\section*{Frequency noise of a resonant infrared detector from temperature fluctuations}

\subsection*{Problem}

A model aluminium nitride resonant infrared detector is a plate of length 100 µm, width 50 µm and thickness 500 nm, held by tethers to a chip at $T=$ 300 K. Its assumed parameters are

\begin{itemize}
\item heat capacity per volume $c_v=$ 2.5 J/(cm$^3$ K),
\item thermal conductance of the tethers $G=$ 1 µW/K,
\item fractional frequency coefficient $b=$ −30 ppm/K.
\end{itemize}

The plate has one uniform temperature, and its mean is that of the chip. The frequency follows the plate temperature without delay, and temperature fluctuation is the one noise source in the model. The counter averages over adjacent intervals of length $\tau$ without dead time.

\begin{enumerate}
\item Find the heat capacity $C$ and the thermal time $t$.
\item Find the Allan deviation $\sigma_y$ for $\tau=$ 1, 10 and 100 ms.
\item At which $\tau$ is $\sigma_y$ largest, and how large is it there?
\item Which steady absorbed power shifts the frequency by $\sigma_y$ at $\tau=$ 100 ms?
\end{enumerate}

\subsection*{Solution}

\paragraph{1. Heat capacity and thermal time.}
The plate volume times $c_v$ gives $C=$ 6.25 nJ/K. Let $\delta T$ be the deviation of the plate temperature from $T$, and $p$ the random heat flow into the plate. The heat balance is
\begin{equation}
C\,\frac{d\,\delta T}{ds}=-G\,\delta T+p(s),\qquad t=\frac{C}{G}.
\end{equation}
With nJ/K divided by µW/K equal to ms, $t=$ 6.25 ms.

\paragraph{2. Allan deviation.}
In the canonical ensemble the energy variance is $k_BT^2C$, with $C$ taken as constant over the range of the fluctuations. Since $\delta T=\delta E/C$,
\begin{equation}
\sigma_T^2=\langle\delta T^2\rangle=\frac{k_BT^2}{C}.
\end{equation}
Take $p$ as white noise of zero mean, uncorrelated with earlier values of $\delta T$. Multiplying the heat balance by an earlier $\delta T$ and averaging leaves an exponential decay with time $t$. The fractional frequency deviation $y=b\,\delta T$ therefore has the correlation
\begin{equation}
\langle y(s)\,y(s')\rangle=\sigma_0^2\,e^{-|s-s'|/t},\qquad \sigma_0^2=\frac{b^2k_BT^2}{C}.
\end{equation}

Let $\bar y_1$ and $\bar y_2$ be the averages of $y$ over two adjacent intervals. They have equal variances, so the definition of the Allan variance becomes
\begin{equation}
\sigma_y^2(\tau)=\tfrac12\langle(\bar y_2-\bar y_1)^2\rangle
=\langle\bar y_1^2\rangle-\langle\bar y_1\bar y_2\rangle .
\end{equation}
Write $u=\tau/t$ and measure times in units of $t$. The two terms are
\begin{equation}
\langle\bar y_1^2\rangle=\frac{2\sigma_0^2}{u^2}\int_0^u(u-x)e^{-x}\,dx
=\frac{2\sigma_0^2}{u^2}\left(u-1+e^{-u}\right),
\end{equation}
\begin{equation}
\langle\bar y_1\bar y_2\rangle=\frac{\sigma_0^2}{u^2}\int_0^u e^{x}\,dx\int_u^{2u}e^{-x'}\,dx'
=\frac{\sigma_0^2}{u^2}\left(1-e^{-u}\right)^2 .
\end{equation}
Their difference is
\begin{equation}
\sigma_y^2(\tau)=\sigma_0^2F(u),\qquad
F(u)=\frac{2u-3+4e^{-u}-e^{-2u}}{u^2}.
\end{equation}

For the numbers, $k_BT=$ 4.14 zJ, where 1 zJ is $10^{-21}$ J. Then
\begin{equation}
\sigma_T=\sqrt{\frac{(4.14\ \mathrm{zJ})(300\ \mathrm{K})}{6.25\ \mathrm{nJ/K}}}
=14.1\ \mu\mathrm{K}.
\end{equation}
Multiplication by $|b|$ gives $\sigma_0=$ 0.423 ppb, where 1 ppb is $10^{-9}$. The Allan deviation is $\sigma_y=\sigma_0\sqrt{F(u)}$:

\begin{center}
\begin{tabular}{ccc}
$\tau$ (ms) & $u$ & $\sigma_y$ (ppb)\\
\hline
1 & 0.160 & 0.130\\
10 & 1.60 & 0.260\\
100 & 16 & 0.142
\end{tabular}
\end{center}

\paragraph{3. Largest Allan deviation.}
Differentiation gives
\begin{equation}
F'(u)=-\frac{2g(u)}{u^3},\qquad
g(u)=2u-3+4e^{-u}-e^{-2u}-u\left(1-e^{-u}\right)^2 .
\end{equation}
To count the zeros of $g$, use $g(0)=0$ and
\begin{equation}
g'(u)=e^{-u}\left(1-e^{-u}\right)\left(e^u-1-2u\right).
\end{equation}
The last bracket is convex, vanishes at $u=0$ and has slope $-1$ there, so it changes sign once for $u>0$, from negative to positive. Hence $g$ first falls below zero and then rises without bound, crossing zero once. $F$ has a single maximum, at the root $u_m=$ 1.893. In time units,
\begin{equation}
\tau_m=u_mt=11.8\ \mathrm{ms},\qquad
\sigma_y(\tau_m)=0.261\ \mathrm{ppb}.
\end{equation}
Below $\tau_m$, longer averaging raises $\sigma_y$; above $\tau_m$, it lowers it.

\paragraph{4. Equivalent absorbed power.}
A steady absorbed power $P$ warms the plate by $P/G$ and shifts $y$ by $bP/G$. Setting the magnitude of this shift equal to $\sigma_y$ gives
\begin{equation}
P=\frac{G\,\sigma_y}{|b|}
=\frac{(1\ \mu\mathrm{W/K})(0.142\ \mathrm{ppb})}{30\ \mathrm{ppm/K}}
=4.75\ \mathrm{pW}.
\end{equation}

\subsection*{Check of the limits}

Expanding $F$ for small $u$ and keeping its leading term for large $u$ gives
\begin{equation}
\sigma_y^2\to\frac{2\sigma_0^2}{3}\,\frac{\tau}{t}\quad(\tau\ll t),\qquad
\sigma_y^2\to\frac{2\sigma_0^2t}{\tau}=\frac{2b^2k_BT^2}{G\tau}\quad(\tau\gg t).
\end{equation}
In the long-time limit $C$ cancels. At fixed $b$, $T$ and $\tau$, a lower $\sigma_y$ then requires a larger $G$. The equivalent power tends to $T\sqrt{2k_BG/\tau}$, however, and so requires a smaller $G$.

The expansion of $F$ for small $u$ and its leading term for large $u$ give the two limiting lines, plotted with the full $\sigma_y(\tau)$ for $C=$ 6.25 nJ/K, $G=$ 1 µW/K, $b=$ −30 ppm/K and $T=$ 300 K. The full curve joins the rising line at short $\tau$ and the falling line at long $\tau$. Around the maximum at $\tau_m=$ 11.8 ms it lies clearly below both.

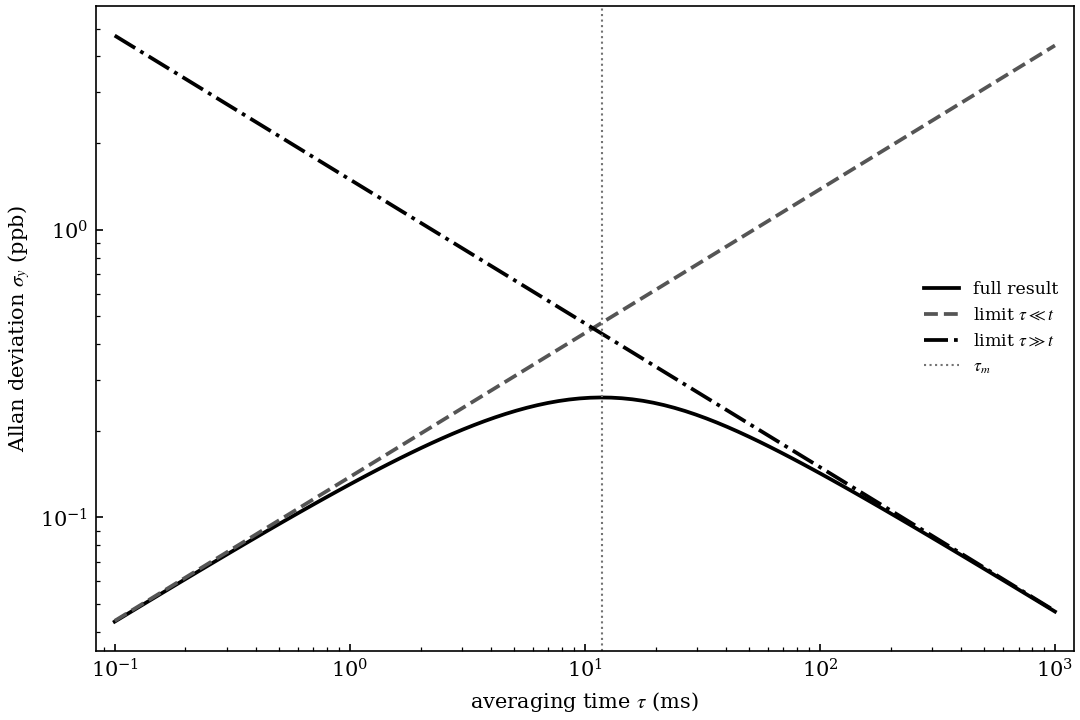

